# Telecentricity slope of a two-beam EUV image

**Conventions.** All angles and lengths are on the wafer side, in vacuum. The $z$ axis is the optical axis and points along the travel of the light; $x$ lies across the lines of the image. An angle $\theta$ is counted from $+z$ and is positive towards $+x$, with $|\theta|<\pi/2$. Waves have wavelength $\lambda$, wavenumber $k=2\pi/\lambda$ and electric field along $y$, so that fields add as scalars. Intensity means $|E|^2$. Each pole of the source is a point that sends two plane waves, the orders 0 and 1, to the wafer. The two orders of one pole are mutually coherent; different poles are mutually incoherent.

## Problem 1. The fringes of one pole

Two orders have real positive amplitudes $f_0,f_1$, phases $\phi_0,\phi_1$ and angles $\theta_0\neq\theta_1$. Find the intensity, its modulation and its period in $x$.

**Solution.** The field is

$$E=f_0e^{i[k(x\sin\theta_0+z\cos\theta_0)+\phi_0]}+f_1e^{i[k(x\sin\theta_1+z\cos\theta_1)+\phi_1]} .$$

Its squared modulus contains the two separate intensities and a cross term:

$$I=f_0^2+f_1^2+B\cos(Kx+Qz+\psi),$$

$$B=2f_0f_1,\quad K=k(\sin\theta_0-\sin\theta_1),\quad Q=k(\cos\theta_0-\cos\theta_1),\quad \psi=\phi_0-\phi_1 .$$

Here $B$ is the fringe modulation, an intensity amplitude. It differs from the contrast, which is $B/(f_0^2+f_1^2)$. The period is

$$p=\frac{2\pi}{|K|}=\frac{\lambda}{|\sin\theta_0-\sin\theta_1|}.$$

## Problem 2. Motion of the fringes with defocus

Find the rate $t=dx/dz$ at which a fringe maximum moves sideways as the plane of observation moves along $z$. When is it zero?

**Solution.** On a maximum the phase $Kx+Qz+\psi$ stays constant, so $K\,dx+Q\,dz=0$ and

$$t=-\frac{Q}{K}=\frac{\cos\theta_1-\cos\theta_0}{\sin\theta_0-\sin\theta_1}.$$

The sum-to-product formulas give

$$\cos\theta_1-\cos\theta_0=2\sin\frac{\theta_0+\theta_1}{2}\,\sin\frac{\theta_0-\theta_1}{2},$$

$$\sin\theta_0-\sin\theta_1=2\cos\frac{\theta_0+\theta_1}{2}\,\sin\frac{\theta_0-\theta_1}{2}.$$

Since $\theta_0\neq\theta_1$, the common factor is nonzero and cancels:

$$\boxed{t=\tan\frac{\theta_0+\theta_1}{2}}$$

The fringe planes thus run along the bisector of the two beams. The rate is zero precisely when $\theta_1=-\theta_0$. Amplitudes and phases of the orders do not enter $t$.

## Problem 3. Adding the mirror-image pole

Pole 1 has orders at $\theta_0,\theta_1$ and modulation $B_1$. Pole 2 has them at $-\theta_0,-\theta_1$ and modulation $B_2$. Take $K>0$ and $t\neq0$, and let the order phases differ by $\psi_1$ and $\psi_2$ in the two poles. Show that a suitable origin removes these phases, and write down the total intensity.

**Solution.** Reversing both angles changes $K$ to $-K$ and leaves $Q=-Kt$ unchanged. The cosine is even, so the two modulated terms are

$$B_1\cos[K(x-tz)+\psi_1],\qquad B_2\cos[K(x+tz)-\psi_2].$$

One maximum of each pattern follows the lines

$$x=x_1+tz,\quad x_1=-\psi_1/K;\qquad x=x_2-tz,\quad x_2=\psi_2/K .$$

These lines cross at

$$z_c=\frac{x_2-x_1}{2t}=\frac{\psi_1+\psi_2}{2Kt},\qquad x_c=\frac{x_1+x_2}{2}=\frac{\psi_2-\psi_1}{2K}.$$

Let $x$ and $z$ be measured from this crossing from now on. Incoherent poles add in intensity, hence

$$I=C+B_1\cos[K(x-tz)]+B_2\cos[K(x+tz)],$$

where $C$ is the sum of the four separate order intensities. The phase differences $\psi_1$ and $\psi_2$ together thus set the position $z_c$ of the reference plane, through their sum, and the lateral origin $x_c$, through their difference, while the two rates remain $+t$ and $-t$.

## Problem 4. Position of the combined fringe

Find the position $X(z)$ of the combined maximum that starts at $X(0)=0$, and the combined modulation $M(z)$, for $|Ktz|<\pi/2$ and $B_1,B_2>0$.

**Solution.** Put $u=Ktz$ and expand the cosines:

$$I-C=(B_1+B_2)\cos u\cos Kx+(B_1-B_2)\sin u\sin Kx .$$

Compare this with $M\cos[K(x-X)]=M\cos KX\cos Kx+M\sin KX\sin Kx$. The squares of the two coefficients add to

$$M^2=B_1^2+B_2^2+2B_1B_2\cos 2u ,$$

and their ratio gives $\tan KX$. With the modulation imbalance defined as

$$\eta=\frac{B_1-B_2}{B_1+B_2},$$

the position is

$$X(z)=\frac1K\arctan\left[\eta\tan(Ktz)\right].$$

The principal branch applies because $\cos u>0$ makes $\cos KX>0$. The modulation $M$ is largest at $u=0$, so the reference plane of Problem 3 is the plane of best focus in the sense of greatest modulation.

## Problem 5. The small-defocus slope

Expand $X(z)$ to third order in $z$ and read off the telecentricity slope.

**Solution.** Insert $\tan u=u+u^3/3+\dots$ into $\arctan w=w-w^3/3+\dots$ with $w=\eta\tan u$:

$$KX=\eta u+\frac{\eta(1-\eta^2)}{3}u^3+\dots$$

Dividing by $K$ and using $u=Ktz$ gives

$$X=\eta tz\left[1+\frac{1-\eta^2}{3}(Ktz)^2+\dots\right].$$

The slope at best focus is therefore

$$\boxed{\left.\frac{dX}{dz}\right|_{0}=\frac{B_1-B_2}{B_1+B_2}\,\tan\frac{\theta_0+\theta_1}{2}}$$

The weights are the modulations $B_1,B_2$, not the contrasts, because the constant $C$ has no influence on the position of a maximum. Equal modulations give zero slope even though each separate pattern moves.

## Problem 6. A dipole with unequal poles

An EUV model system has wavelength 13.5 nm, wafer-side numerical aperture 0.33 and image period 32 nm. The zero order of pole 1 arrives with $\sin\theta_0=$ 0.28, and pole 2 is its mirror image. Absorber shadowing at the mask weakens the fringes of pole 2, giving a modulation imbalance $\eta$ of 5 percent. Find the telecentricity slope and the fringe shifts at defocus 20 nm and 40 nm. Which pole position would remove the slope at this period?

**Solution.** *Orders.* By Problem 1 neighbouring orders differ by $\lambda/p=$ 0.422 in the sine of the angle. The second order inside the aperture has

$$\sin\theta_1=\sin\theta_0-\lambda/p,$$

which equals −0.142. The next orders on either side would have sines 0.702 and −0.564. Both lie outside the aperture, as do all orders beyond them, so pole 1 forms a two-beam image. By symmetry the same holds for pole 2.

*Rate of each pole.* The angles are $\theta_0=$ 16.3° and $\theta_1=$ −8.16°. Problem 2 gives $t=$ 0.0708, so the fringes of pole 1 move by 70.8 nm per µm of defocus, and those of pole 2 move equally fast the other way.

*Slope of the dipole.* The stated imbalance means $B_1/B_2=(1+\eta)/(1-\eta)=$ 1.11. Problem 5 gives

$$\left.\frac{dX}{dz}\right|_0=\eta t,$$

with the value 0.00354, or **3.54 nm of lateral shift per µm of defocus**. For positive $z$ the shift is towards $+x$, the direction in which the stronger pattern moves.

*Finite defocus.* The table compares the linear law with the full expression of Problem 4. Its last column is the modulation relative to best focus, $M(z)/M(0)=\sqrt{\cos^2u+\eta^2\sin^2u}$.

| Defocus (nm) | Linear shift $\eta tz$ (nm) | Full shift $X$ (nm) | $M(z)/M(0)$ |
|---|---|---|---|
| 20 | 0.0708 | 0.0727 | 0.962 |
| 40 | 0.142 | 0.158 | 0.850 |

The full shift exceeds the linear one by 2.65 percent at the smaller defocus and by 11.7 percent at the larger. The sign agrees with the positive cubic term of Problem 5.

The full shift follows the linear law near best focus, then climbs ever more steeply above it as the defocus grows. Both are plotted against $z$ for the dipole with period 32 nm, $\sin\theta_0=$ 0.28 and a modulation imbalance of 5 percent.

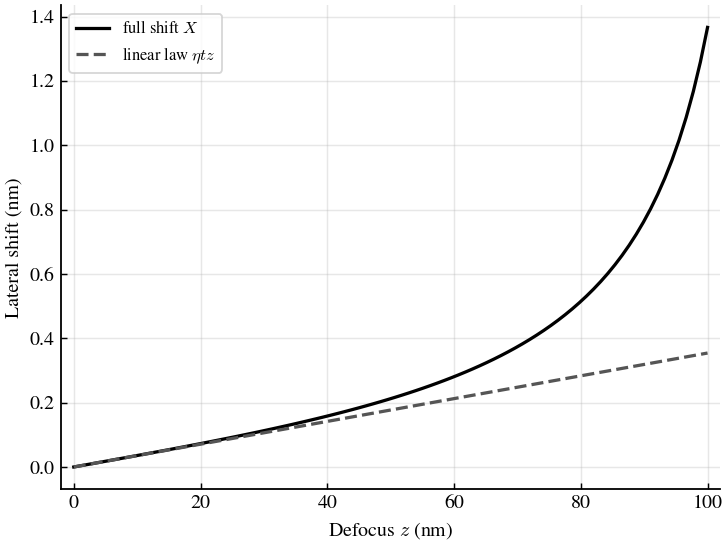

*Correction by pole position.* Problem 2 requires $\theta_1=-\theta_0$. Together with $\sin\theta_0-\sin\theta_1=\lambda/p$ this gives

$$\sin\theta_0=\frac{\lambda}{2p},$$

which is 0.211 here and lies inside the aperture. Each pole then has $t=0$, so the fringe position no longer depends on defocus, whatever the modulation imbalance.